## Appendix: Schmidt decomposition of a Gaussian joint spectrum, limits and scaling

### Premises and general result

Let $|\psi\rangle=\sum_{jl}c_{jl}|j\rangle_A|l\rangle_B$ be normalised, with finite dimensions $d_A,d_B$. The singular value decomposition $c=U\,\mathrm{diag}(\sqrt{\lambda_k})\,V^\dagger$ gives

$$|\psi\rangle=\sum_k\sqrt{\lambda_k}\,|a_k\rangle|b_k\rangle,\qquad |a_k\rangle=\sum_jU_{jk}|j\rangle,\quad |b_k\rangle=\sum_lV^*_{lk}|l\rangle ,$$

with at most $\min(d_A,d_B)$ nonzero terms and $\sum_k\lambda_k=1$. Tracing out either side leaves $\rho_A=\sum_k\lambda_k|a_k\rangle\langle a_k|$ and $\rho_B=\sum_k\lambda_k|b_k\rangle\langle b_k|$. Their nonzero spectra coincide, hence $S_A=S_B=-\sum_k\lambda_k\ln\lambda_k\equiv S$. The Schmidt number is defined here as $K=1/\sum_k\lambda_k^2$. By the Cauchy–Schwarz inequality it does not exceed the number of nonzero terms.

For two photons with a square-integrable joint amplitude $f(\Omega_s,\Omega_i)$, the kernel $f$ defines a Hilbert–Schmidt operator. The same decomposition then holds with a countable set of terms.

### Gaussian model

The model is a source of the periodically poled KTP kind, emitting signal and idler with orthogonal polarisations. $\Omega_s,\Omega_i$ are angular-frequency offsets from the phase-matched centre. The premises are:

- The pump is unchirped, with amplitude $\exp[-(\Omega_s+\Omega_i)^2/4\sigma^2]$, so $\sigma$ is the rms width of its spectral intensity.
- The effective nonlinearity has the envelope $\exp(-z^2/2\ell^2)$ over all $z$.
- The phase mismatch is linear, $\Delta k=D_s\Omega_s+D_i\Omega_i$, where $D_j=k_p'-k_j'$ is a difference of inverse group velocities.

The Fourier transform of the envelope is proportional to $\exp(-\ell^2\Delta k^2/2)$. Thus

$$f\propto\exp\!\left[-\frac{(\Omega_s+\Omega_i)^2}{4\sigma^2}-\frac{\ell^2(D_s\Omega_s+D_i\Omega_i)^2}{2}\right].$$

### Dimensional analysis

The four parameters $\sigma,\ell,D_s,D_i$ involve two dimensions, time and length, which leaves two dimensionless groups:

$$p=\sqrt2\,\sigma\ell D_s,\qquad q=\sqrt2\,\sigma\ell D_i .$$

With $x=\Omega_s/\sqrt2\sigma$ and $y=\Omega_i/\sqrt2\sigma$, the normalised amplitude is

$$f(x,y)=\sqrt{\frac{|p-q|}{\pi}}\,\exp\!\left\{-\tfrac12\left[(1+p^2)x^2+2(1+pq)xy+(1+q^2)y^2\right]\right\},\qquad p\neq q.$$

Rescaling $x$ and $y$ separately is a local unitary operation and leaves every $\lambda_n$ unchanged. The spectrum therefore depends on one combination,

$$r=\frac{1+pq}{\sqrt{(1+p^2)(1+q^2)}},\qquad 1-r^2=\frac{(p-q)^2}{(1+p^2)(1+q^2)} .$$

Let $\varphi_n$ be the normalised Hermite functions. Mehler's formula, valid for $|t|<1$, reads

$$\sum_{n\ge0}t^n\varphi_n(X)\varphi_n(Y)=\frac{1}{\sqrt{\pi(1-t^2)}}\exp\!\left[-\frac{(1+t^2)(X^2+Y^2)-4tXY}{2(1-t^2)}\right].$$

Matching the exponents requires $2t/(1+t^2)=-r$, so $t=-r/(1+\sqrt{1-r^2})$. The arguments are $X=x\sqrt{(1+p^2)/K}$ and $Y=y\sqrt{(1+q^2)/K}$. With $\mu=t^2$,

$$\lambda_n=(1-\mu)\mu^n,\qquad K=\frac{1+\mu}{1-\mu}=\frac{1}{\sqrt{1-r^2}}=\frac{\sqrt{(1+p^2)(1+q^2)}}{|p-q|}.$$

The signs of $t^n$ are absorbed into the idler modes.

The widths scale with $K$ as well. In $x$, the rms width of the signal intensity is $1/\sqrt{2(1+p^2)}$ at fixed idler frequency, $\sqrt K$ times this for the lowest Schmidt mode, and $K$ times this for the full signal spectrum.

### Pump width and crystal length

Since $\sigma$ and $\ell$ enter through their product, set $s=\sqrt2\,\sigma\ell$. A crystal envelope twice as long with a pump half as wide gives the same $K$. For $D_s,D_i$ nonzero and unequal, expansion in $s$ and in $1/s$ gives

$$K=\frac{1}{s|D_s-D_i|}\left[1+\frac{s^2(D_s^2+D_i^2)}{2}+O(s^4)\right]\quad(s\to0),$$

$$K=\frac{s|D_sD_i|}{|D_s-D_i|}\left[1+\frac{s^{-2}}{2}\left(\frac1{D_s^2}+\frac1{D_i^2}\right)+O(s^{-4})\right]\quad(s\to\infty).$$

The two leading terms cross at $s_*=1/\sqrt{|D_sD_i|}$. Completing the square gives, for all $s>0$,

$$K^2=K_{\min}^2+\frac{4|D_sD_i|}{(D_s-D_i)^2}\sinh^2\!\left(\ln\frac{s}{s_*}\right),\qquad K_{\min}=\frac{|D_s|+|D_i|}{|D_s-D_i|}.$$

Thus $s_*$ is also the minimum, and $K$ is unchanged under $s\to s_*^2/s$. Near the minimum,

$$K\simeq K_{\min}+\frac{2|D_sD_i|}{|D_s-D_i|(|D_s|+|D_i|)}\ln^2\frac{s}{s_*}.$$

If $D_s$ and $D_i$ have opposite signs, $K_{\min}=1$ and the state factorises at $s_*$. If they have equal signs, $K_{\min}>1$.

The leading asymptotes meet the level $K_{\min}$ at

$$s_-=\frac{1}{|D_s|+|D_i|},\qquad s_+=\frac1{|D_s|}+\frac1{|D_i|}.$$

These points bound the crossover region. Their ratio $s_+/s_-=(|D_s|+|D_i|)^2/|D_sD_i|$ is at least 4, and it grows without bound as one mismatch tends to zero with the other fixed.

### Group-velocity mismatches

Now hold $p\neq0$ fixed and vary $q$. Expanding $K$ gives the following regimes; exchanging $p$ and $q$ gives those of the other mismatch.

| Regime | $K$ with leading correction |
|---|---|
| $q\to0$ | $\dfrac{\sqrt{1+p^2}}{\lvert p\rvert}\left[1+\dfrac qp+O(q^2)\right]$ |
| $\lvert q\rvert\to\infty$ | $\sqrt{1+p^2}\left[1+\dfrac pq+O(q^{-2})\right]$ |
| $\delta=q-p\to0$ | $\dfrac{1+p^2}{\lvert\delta\rvert}\left[1+\dfrac{p\,\delta}{1+p^2}+O(\delta^2)\right]$ |

The first two leading terms are equal at $|p|=1$. The third diverges because equal mismatches make both Gaussian factors depend on $\Omega_s+\Omega_i$ alone.

### Entropy and number of modes

Summing the geometric spectrum gives

$$S=\frac{K+1}{2}\ln\frac{K+1}{2}-\frac{K-1}{2}\ln\frac{K-1}{2}.$$

Its limits are

$$S=\mu(1-\ln\mu)-\mu^2\ln\mu+O(\mu^2)\quad(K\to1),\qquad S=1+\ln\frac K2-\frac{K^{-2}}{6}+O(K^{-4})\quad(K\to\infty).$$

The weight outside the first $N$ modes is $\mu^N$. Keeping it at or below $\varepsilon$ requires $N\ge\ln(1/\varepsilon)/\ln(1/\mu)$. For large $K$, $\ln(1/\mu)=(2/K)[1+K^{-2}/3+O(K^{-4})]$, so the bound grows as $(K/2)\ln(1/\varepsilon)$.

### Numbers for the model source

The assumed parameters are $\ell=$ 5 mm, $D_s=$ 0.15 ps/mm and $D_i=-$0.12 ps/mm. The results below belong to this model.

The minimum lies at $\sigma_*=$ 1.05 rad/ps, and the crossover region extends from 0.524 to 2.12 rad/ps.

| $\sigma$ (rad/ps) | $K$ | $\lambda_0$ | $S$ (nats) |
|---|---|---|---|
| 0.1 | 5.286 | 0.318 | 1.97 |
| 0.3 | 1.891 | 0.692 | 0.893 |
| 1 | 1.001 | 0.999 | 0.00568 |
| 3 | 1.593 | 0.771 | 0.697 |
| 10 | 4.768 | 0.347 | 1.86 |

At the narrowest pump, the leading small-$s$ term gives $K=$ 5.238, and with its correction 5.286. At the widest pump, the leading large-$s$ term gives 4.714, and with its correction 4.768. In both cases the correction brings the estimate closer to the value of the full formula.

The expansion of $K$ in $s$ and in $1/s$ is illustrated by plotting the two leading terms and the full formula against the pump width, with $\ell=$ 5 mm, $D_s=$ 0.15 ps/mm and $D_i=-$0.12 ps/mm held fixed. The full curve approaches one leading term at each end and stays above both in between. The leading terms cross at $\sigma_*=$ 1.05 rad/ps, where the full curve has its minimum, $K=1$.

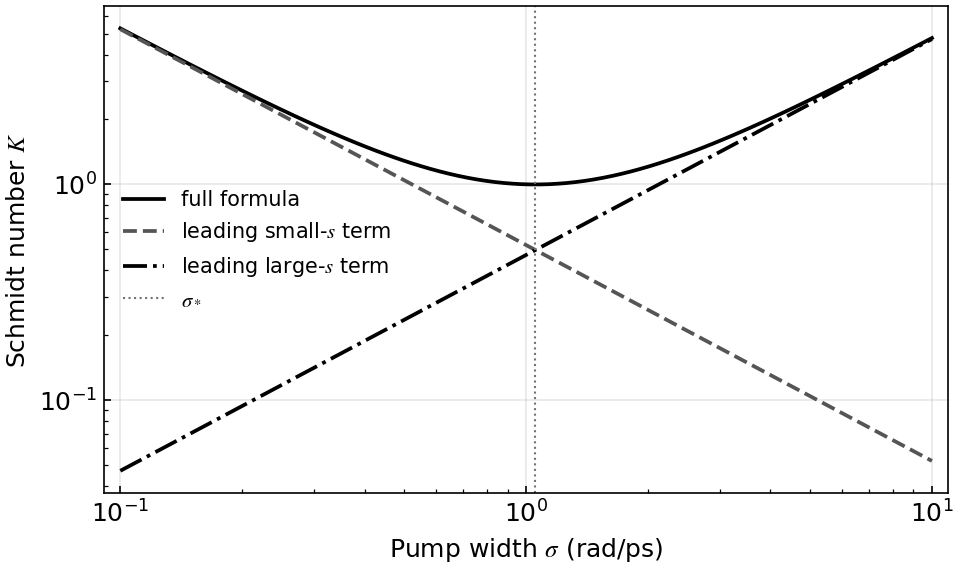

For the narrowest pump and $\varepsilon=$ 0.01, the mode bound requires $N=$ 13 modes.

Reversing the sign of $D_i$ at the same magnitude leaves $\sigma_*$ unchanged but raises $K_{\min}$ from 1 to 9. In this model, the relative sign of the mismatches decides whether a choice of pump width can factorise the pair state.